# Stability of a double cantilever crack in a compliant machine

A double cantilever specimen with crack length $a$ and compliance $C(a)\propto a^3$ is loaded through a machine of compliance $C_M$. The total displacement is held fixed and the toughness is constant. Crack growth is then linearly stable, meaning that the energy release rate falls as the crack lengthens, if and only if $C_M<2C(a)$. For $C_M>2C(a)$ the crack jumps. These notes derive the criterion, settle the borderline $C_M=2C(a)$ and bound the length of the jump.

## 1. Conventions and premises

**Specimen.** Two identical arms, each of width $B$ and thickness $h$, are joined along a plane. A crack with a straight front runs in this plane across the full width. Its length $a$ is measured from the load line to the front, so the crack area is $Ba$.

**Loading.** Opposite forces $P>0$ act on the ends of the arms, normal to the crack plane, and pull them apart. The opening $u$ is the relative displacement of the two load points. One load point is pinned to a rigid frame. The other is connected through the machine to a drive, whose displacement from the unloaded state is $\Delta$.

**Notation.** Compliance is displacement per unit force. A prime on a function of one variable denotes its derivative. The derivative $\partial/\partial a$ is taken at fixed $\Delta$.

**Premises.**

1. The arms are linear elastic Euler–Bernoulli beams with Young's modulus $E$, uniaxial bending stress and small slopes. Each is clamped at the crack front. The joined part stores no energy and is longer than any crack advance considered.
2. The machine is a linear spring in series with the specimen. Its compliance $C_M\ge 0$ does not depend on $a$ or $P$.
3. The drive prescribes $\Delta$. While $\Delta$ is fixed, the drive does no work. There is no weight and no residual stress, and the temperature is constant.
4. An advance $da$ consumes the energy $G_cB\,da$. The toughness $G_c>0$ is independent of position, crack extension and crack speed. The crack does not heal: $da\ge 0$.
5. Griffith's criterion holds. With $G$ the energy release rate defined in Section 3, a system at rest has $G\le G_c$, and its crack stays in place while $G<G_c$.
6. Stability is judged by comparing states of mechanical equilibrium at given crack lengths. If the crack jumps, the system finally comes to rest, and the energy dissipated away from the crack on the way is not negative.

## 2. Compliance of specimen and machine

Let $s$ be the distance along one arm from its load point, and let $w(s)$ be the deflection away from the crack plane. The bending moment has magnitude $Ps$. The second moment of area is $I=Bh^3/12$. Premise 1 gives

$$EI\,\frac{d^2w}{ds^2}=Ps,\qquad w(a)=0,\qquad \frac{dw}{ds}\bigg|_{s=a}=0 .$$

Integrate twice and fix the two constants at the clamp:

$$\frac{dw}{ds}=\frac{P\,(s^2-a^2)}{2EI},\qquad w=\frac{P\,(s^3-3a^2s+2a^3)}{6EI}.$$

The end deflection is $w(0)=Pa^3/(3EI)$. The two arms deflect in opposite directions, so $u=2w(0)$. The specimen compliance $C=u/P$ is therefore

$$C(a)=\frac{2a^3}{3EI}=ka^3,\qquad k=\frac{8}{EBh^3}. \tag{1}$$

Its derivatives are

$$C'=\frac{3C}{a},\qquad C''=\frac{6C}{a^2}. \tag{2}$$

Elements in series carry the same force, and their displacements add. The machine stretches by $C_MP$, so

$$\Delta=u+C_MP=(C+C_M)\,P. \tag{3}$$

Differentiate (3) at fixed $\Delta$:

$$\frac{\partial P}{\partial a}=-\frac{C'}{C+C_M}\,P. \tag{4}$$

The force falls as the crack advances. At given $a$ and $P$, a larger $C_M$ makes it fall more slowly.

## 3. Energy release rate

A linear elastic element loaded from zero to the force $P$ stores half the product of force and displacement. The specimen stores $U_S=CP^2/2$ and the machine stores $U_M=C_MP^2/2$. With (3), the sum is

$$U(a,\Delta)=\tfrac12\,(C+C_M)P^2=\frac{\Delta^2}{2\,(C+C_M)}. \tag{5}$$

At fixed $\Delta$ no work enters the system (premise 3), so the energy for crack growth comes from $U$. Define the energy release rate as the loss of $U$ per unit of new crack area. Since $C_M$ does not depend on $a$,

$$G=-\frac1B\,\frac{\partial U}{\partial a}=\frac{\Delta^2\,C'}{2B\,(C+C_M)^2}=\frac{P^2\,C'}{2B}. \tag{6}$$

For the double cantilever, (1) turns this into

$$G=\frac{12\,P^2a^2}{EB^2h^3}. \tag{7}$$

The last form of (6) does not contain $C_M$. At given force and crack length, $G$ is the same in every machine. The machine acts on $G$ through the change of force during growth, equation (4).

**Source of the released energy.** Differentiate $U_M$ and $U_S$ separately, then use (4) and $P^2C'=2BG$:

$$\frac{\partial U_M}{\partial a}=C_MP\,\frac{\partial P}{\partial a}=-BG\,\frac{2C_M}{C+C_M},$$

$$\frac{\partial U_S}{\partial a}=\tfrac12P^2C'+CP\,\frac{\partial P}{\partial a}=BG\,\frac{C_M-C}{C+C_M}. \tag{8}$$

The two rates add to $-BG$, as (6) requires. For $C_M=0$ the arms supply all the released energy. For $C_M>C$ the arms gain energy during growth, and the machine feeds both the arms and the crack.

## 4. Definition of stability

Add the energy spent on fracture (premise 4) to the elastic energy:

$$\Pi(a,\Delta)=U(a,\Delta)+G_cBa,\qquad \frac{\partial\Pi}{\partial a}=B\,(G_c-G). \tag{9}$$

A state $(a_0,\Delta)$ is **critical** if $G=G_c$. By (9), $\Pi$ is stationary there. Since the crack cannot heal, the states to be compared with it have $a>a_0$ and the same $\Delta$. A critical state is called

- **stable** if $\Pi(a,\Delta)>\Pi(a_0,\Delta)$ for all $a$ in some interval just above $a_0$, so that a small advance needs energy from outside;
- **unstable** if $\Pi(a,\Delta)<\Pi(a_0,\Delta)$ for all $a$ in such an interval, so that a small advance releases more energy than it consumes;
- **linearly stable** if $\partial G/\partial a<0$ at $a_0$.

Expand $\Pi$ about a critical state in the advance $\eta=a-a_0>0$. The linear term vanishes. Because $G_c$ is constant, the second derivative of $\Pi$ is $-B\,\partial G/\partial a$, and

$$\Pi(a_0+\eta,\Delta)-\Pi(a_0,\Delta)=-\frac B2\,\frac{\partial G}{\partial a}\bigg|_{a_0}\eta^2+O(\eta^3). \tag{10}$$

Thus $\partial G/\partial a<0$ implies stability, and $\partial G/\partial a>0$ implies instability. If $\partial G/\partial a=0$, the higher terms decide; Section 7 treats this case.

## 5. The criterion

**Any compliance with $C'>0$.** At fixed $\Delta$, equation (6) gives $G\propto C'/(C+C_M)^2$. Its logarithmic derivative is

$$\frac1G\,\frac{\partial G}{\partial a}=\frac{C''}{C'}-\frac{2C'}{C+C_M}. \tag{11}$$

The first term is the relative change that $G$ would have at constant force. By (4), the second term is the relative change of $P^2$. Linear stability requires the fall of $P^2$ to outweigh the first term:

$$(C+C_M)\,C''<2\,C'^2. \tag{12}$$

**Cubic compliance.** By (2), $C''/C'=2/a$ and $2C'=6C/a$. Insert these in (11) and multiply by $a$:

$$\frac aG\,\frac{\partial G}{\partial a}=2-\frac{6C}{C+C_M}=\frac{2\,(C_M-2C)}{C+C_M}. \tag{13}$$

The quantities $a$, $G$ and $C+C_M$ are positive. Hence $\partial G/\partial a$ has the sign of $C_M-2C$, and

$$\boxed{\ \text{growth is linearly stable}\iff C_M<2\,C(a)\ } \tag{14}$$

By (10), the critical state is unstable for $C_M>2C(a)$.

**Consequences.**

- The criterion contains neither $G_c$ nor $\Delta$. The toughness sets the load at which growth starts; the ratio $C_M/C$ sets its stability.
- A rigid machine has $C_M=0$. Then (13) gives $\partial G/\partial a=-4G/a$, and growth is stable at every crack length.
- The limit $C_M\to\infty$ at given $P$ is loading by a constant force, as (4) shows. Then $\partial G/\partial a=2G/a$, and growth is unstable at every crack length.
- The factor 2 in (14) comes from the exponent 3. For $C\propto a^n$ with $n>1$, condition (12) reads $(n-1)(C+C_M)<2nC$, that is, $C_M<C\,(n+1)/(n-1)$.

**Threshold length.** For $C_M>0$, define $a_*$ by $2C(a_*)=C_M$. From (1),

$$a_*=\left(\frac{C_M}{2k}\right)^{1/3}=h\left(\frac{EBC_M}{16}\right)^{1/3}. \tag{15}$$

Since $C$ increases with $a$, criterion (14) is equivalent to $a>a_*$. A crack that starts in the linearly stable range stays in it as it grows.

## 6. Growth under a moving drive

Set $G=G_c$ in (7) and solve for the force. Equation (3) then gives the drive displacement of the critical state:

$$P_c(a)=\frac Ba\sqrt{\frac{Eh^3G_c}{12}},\qquad \Delta_c(a)=(C+C_M)\,P_c(a). \tag{16}$$

At given $a$, $G$ is proportional to $P^2$ and so to $\Delta^2$. Therefore

$$\frac{G}{G_c}=\left(\frac{\Delta}{\Delta_c(a)}\right)^2. \tag{17}$$

By premise 5, a system at rest has $\Delta\le\Delta_c(a)$. A crack that grows through equilibrium states follows $\Delta=\Delta_c(a)$.

From (16), $P_c'=-P_c/a$. With (2), the critical opening $u_c=CP_c$ has the derivative

$$u_c'=\frac{3CP_c}{a}-\frac{CP_c}{a}=\frac{2CP_c}{a}.$$

Add the change of the machine's stretch, $C_MP_c'$:

$$\Delta_c'=\frac{P_c}{a}\,(2C-C_M). \tag{18}$$

For $C_M<2C$, $\Delta_c$ increases with $a$. Each small forward step of the drive then produces a small advance of the crack, at the finite rate

$$\frac{da}{d\Delta}=\frac{a}{P_c\,(2C-C_M)}. \tag{19}$$

For $C_M>2C$, $\Delta_c$ decreases with $a$. To keep $G=G_c$ during growth, the drive would have to move backward. If it stays fixed, (17) gives $G>G_c$ after any small advance.

**The criterion as a balance of displacements.** Divide $u_c'$ and $\Delta_c'$ by $P_c'$:

$$\frac{du_c}{dP_c}=-2C,\qquad \frac{d\Delta_c}{dP_c}=C_M-2C. \tag{20}$$

Let the force drop by $|dP|$ along the critical curve. To remain critical, the specimen needs the extra opening $2C\,|dP|$. The machine contracts under the same drop and supplies the opening $C_M|dP|$. Criterion (14) says that the machine supplies less than the specimen needs, so the drive has to provide the rest.

## 7. Finite advances and the borderline case

Take $C_M>0$. Let $P_*=P_c(a_*)$ and $\Delta_*=\Delta_c(a_*)=\tfrac32C_MP_*$, and define

$$x=\frac{a}{a_*},\qquad \delta=\frac{\Delta}{\Delta_*}.$$

Then $C=C_Mx^3/2$, $C+C_M=C_M(x^3+2)/2$ and $P_c=P_*/x$. Equations (16) and (17) become

$$\frac{\Delta_c}{\Delta_*}=f(x)=\frac{x^3+2}{3x},\qquad \frac{G}{G_c}=\frac{\delta^2}{f(x)^2}. \tag{21}$$

Differentiation and factorisation give

$$f'(x)=\frac{2\,(x^3-1)}{3x^2},\qquad f(x)-1=\frac{(x-1)^2(x+2)}{3x}. \tag{22}$$

So $f$ decreases for $x<1$, has its minimum $f(1)=1$, and increases without bound for $x>1$. At fixed $\Delta$, $G$ as a function of crack length has a single maximum, at $a_*$.

To scale the energy, evaluate (6) in the critical state at $a_*$, where $C'=3C_M/(2a_*)$. This gives $G_cBa_*=\tfrac34C_MP_*^2$. Equation (5) gives $U=\tfrac94C_MP_*^2\,\delta^2/(x^3+2)$. Hence

$$\psi(x)=\frac{\Pi}{G_cBa_*}=\frac{3\delta^2}{x^3+2}+x,\qquad \psi'(x)=1-\frac{\delta^2}{f(x)^2}, \tag{23}$$

where $\delta$ is held fixed. A critical state at $x_0=a_0/a_*$ has $\delta=f(x_0)$.

**Case $x_0>1$.** Every $x>x_0$ has $f(x)>f(x_0)$ and so $\psi'(x)>0$. The energy rises for an advance of any size. A linearly stable crack is therefore stable against finite jumps as well.

**Case $x_0=1$, that is, $C_M=2C$.** Here $\delta=1$, and the quadratic term of (10) vanishes. Put (23) over a common denominator:

$$\psi(x)-\psi(1)=\frac{x^4-2x^3+2x-1}{x^3+2}=\frac{(x-1)^3\,(x+1)}{x^3+2}. \tag{24}$$

This is positive for every $x>1$. The states of lower energy have $x<1$, and premise 4 excludes them. The borderline state is thus stable, although it is not linearly stable.

Now advance the drive from this state. The crack follows $f(x)=\delta$, and (22) gives

$$x-1\sim\sqrt{\delta-1}\qquad(\delta\to1^+). \tag{25}$$

The crack length is continuous in $\Delta$, but its initial rate $da/d\Delta$ is infinite.

**Classification under premises 1 to 6.**

| Machine | Crack length | $\partial G/\partial a$ | Critical state | Response to a forward step of the drive |
|---|---|---|---|---|
| $C_M<2C$ | $a>a_*$ | negative | linearly stable | continuous growth at the finite rate (19) |
| $C_M=2C$ | $a=a_*$ | zero | stable at third order | continuous growth by the square-root law (25) |
| $C_M>2C$ | $a<a_*$ | positive | unstable | jump |

Stability in the energy sense holds if and only if $C_M\le2C$. The strict inequality (14) is the condition for stable growth at a finite rate.

## 8. The jump of an unstable crack

Let $x_0<1$, and hold the drive at the critical value $\delta=f(x_0)>1$. After a small advance $f(x)<\delta$, so $G>G_c$ and the crack cannot rest. By (21), the equilibrium value of $G$ peaks at $x=1$, where

$$\frac{G_{\max}}{G_c}=f(x_0)^2. \tag{26}$$

**Shortest arrest length.** Rest is possible again where $f(x)\ge f(x_0)$. From (21),

$$f(x)-f(x_0)=\frac{(x-x_0)\,\bigl[x_0\,x\,(x+x_0)-2\bigr]}{3\,x_0\,x}.$$

The bracket is a quadratic in $x$ with one positive root, $x_1$:

$$x_0x_1(x_0+x_1)=2,\qquad x_1=\frac12\left(\sqrt{x_0^2+\frac{8}{x_0}}-x_0\right). \tag{27}$$

Since $f$ decreases up to $x=1$, it regains the value $f(x_0)$ beyond that point, so $x_1>1$. Between $x_0$ and $x_1$ one has $G>G_c$. By premise 5, the crack cannot come to rest in this interval.

**Surplus energy.** At both $x_0$ and $x_1$, $f=\delta$ gives $x^3+2=3x\delta$, so $\psi=\delta/x+x$. Subtract the two values:

$$\psi(x_0)-\psi(x_1)=(x_1-x_0)\,\frac{\delta-x_0x_1}{x_0x_1}.$$

By (27), $2/x_0=x_1(x_0+x_1)$. Then $\delta=(x_0^2+2/x_0)/3=(x_0^2+x_0x_1+x_1^2)/3$, and $\delta-x_0x_1=(x_1-x_0)^2/3$. With $a_1=x_1a_*$, the drop of $\Pi$ is

$$W=\Pi(a_0,\Delta)-\Pi(a_1,\Delta)=G_cB\,\frac{(a_1-a_0)^3}{3\,a_0a_1}. \tag{28}$$

This energy is released beyond what the new crack area consumes. If the crack stops at $a_1$, all of $W$ is dissipated away from the crack.

**Longest arrest length.** Let the system come to rest at $x_f$. The drive does no work and the dissipation is not negative (premise 6), so $\psi(x_f)\le\psi(x_0)$. Insert $3\delta^2=(x_0^3+2)^2/(3x_0^2)$ in (23) and take out the factor $x-x_0$:

$$\psi(x)-\psi(x_0)=(x-x_0)\left[1-\frac{(x_0^3+2)\,(x^2+xx_0+x_0^2)}{3x_0^2\,(x^3+2)}\right].$$

The bracket vanishes at $x=x_0$, so a second factor $x-x_0$ divides out:

$$\psi(x)-\psi(x_0)=\frac{(x-x_0)^2\,q(x)}{3x_0^2\,(x^3+2)},$$

$$q(x)=3x_0^2\,x^2-2\,(1-x_0^3)\,x-x_0\,(4-x_0^3). \tag{29}$$

For $x_0<1$ the leading coefficient of $q$ is positive and its constant term is negative. So $q$ has one positive root,

$$x_2=\frac{1-x_0^3+\sqrt{1+10x_0^3-2x_0^6}}{3x_0^2}. \tag{30}$$

Beyond $x_2$, $q>0$ and $\psi(x)>\psi(x_0)$, which the energy balance forbids. By (28), $\psi(x_1)<\psi(x_0)$, so $x_1<x_2$. With $a_2=x_2a_*$, the final crack length $a_f$ obeys

$$a_*<a_1\le a_f\le a_2. \tag{31}$$

The upper end corresponds to zero dissipation away from the crack. As $x_0\to1$, both $x_1$ and $x_2$ tend to 1, and the jump shrinks to zero. Since $a_f>a_*$, the arrested crack satisfies (14). It starts again when the drive reaches $\Delta_c(a_f)$ and then grows stably. Under a slowly advancing drive, a crack thus makes at most one jump.

## 9. Illustration: glass beams loaded through a steel wire

**Model.** A strip is cut from two bonded glass wafers, and the crack runs in the bond plane. Each arm has width $B$ = 10 mm and thickness $h$ = 1 mm. The strip extends 100 mm from the load line. The glass has an assumed modulus $E$ = 70 GPa, and the bond has an assumed toughness $G_c$ = 2 J/m².

The machine is a straight steel wire of length $L$ = 4 m and diameter $d$ = 0.2 mm, with an assumed modulus $E_w$ = 200 GPa. The frame and the grips are rigid. All results below belong to this model.

**Wire compliance.** The wire carries the uniform stress $4P/(\pi d^2)$. By Hooke's law it stretches by $4PL/(\pi d^2E_w)$, so

$$C_M=\frac{4L}{\pi d^2E_w}. \tag{32}$$

This gives $C_M$ = 0.637 mm/N. The threshold length (15) is $a_*$ = 30.3 mm. The critical curve (16) has its smallest drive displacement there, $\Delta_*$ = 1.08 mm, at the force $P_*$ = 1.13 N.

**Two starting cracks.** Equations (1), (13) and (16) give the critical states in the table.

| Quantity | Short crack | Long crack |
|---|---|---|
| $a_0$ (mm) | 20 | 40 |
| $C$ (mm/N) | 0.0914 | 0.731 |
| $C_M/(2C)$ | 3.48 | 0.435 |
| $P_c$ (N) | 1.71 | 0.854 |
| $\Delta_c$ (mm) | 1.24 | 1.17 |
| $(a/G)\,\partial G/\partial a$ | 1.25 | −1.21 |
| Critical state | unstable | linearly stable |

**Long crack.** Here $C_M<2C$, and the crack follows the drive. By (19), it initially advances 56.7 mm per millimetre of drive displacement. It stops when the drive stops.

**Short crack.** Here $C_M>2C$ and $x_0$ = 0.660. By (8), for each joule that the crack consumes at the onset, the wire gives up 1.75 J and the arms gain 0.749 J. At fixed drive displacement the equilibrium value of $G$ rises to 1.34 times $G_c$, by (26).

The crack length $a$ sets the critical drive displacement (16), plotted at $G_c$ = 2 J/m² for the wire, with $C_M$ = 0.637 mm/N, and for a rigid machine. With the rigid machine $\Delta_c$ rises everywhere, whereas with the wire it rises, and growth is linearly stable, only beyond $a_*$ = 30.3 mm. The short crack starts on the falling branch at $a_0$ = 20 mm and jumps along the horizontal line $\Delta$ = 1.24 mm; it cannot rest before this line meets the wire's curve again, at $a_1$.

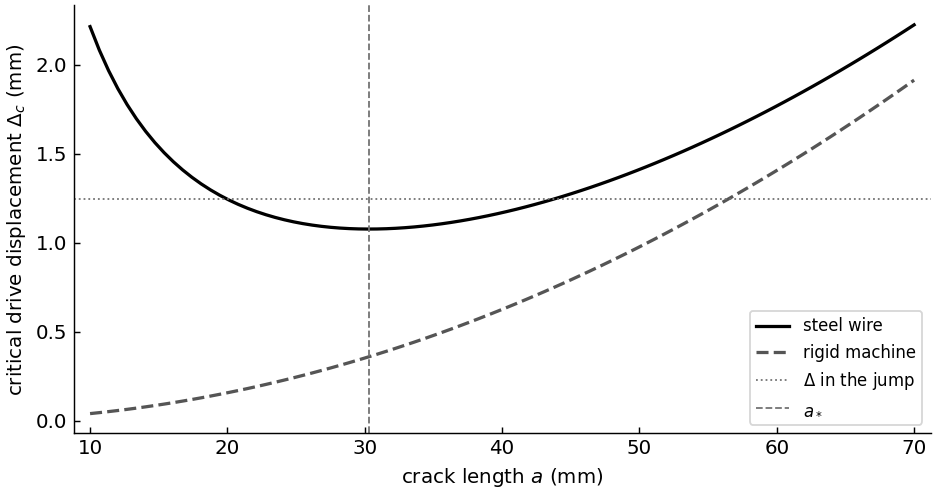

Equations (27), (30) and (31) place the arrest between $a_1$ = 43.7 mm and $a_2$ = 61.2 mm. Both lengths lie inside the strip, as premise 1 requires. The surplus energy (28) is $W$ = 0.102 mJ. By (3), the force falls from 1.71 N to a final value between 0.381 N and 0.781 N.

**Wire length for stable growth.** Insert (1) and (32) in the criterion (14) and solve for $L$:

$$L<L_{\max}=\frac{4\pi E_w d^2a_0^3}{EBh^3}. \tag{33}$$

For the long crack, $L_{\max}$ = 9.19 m, which exceeds the length of the wire. For the short crack to grow in a linearly stable way from the start, the wire has to be shorter than 1.15 m.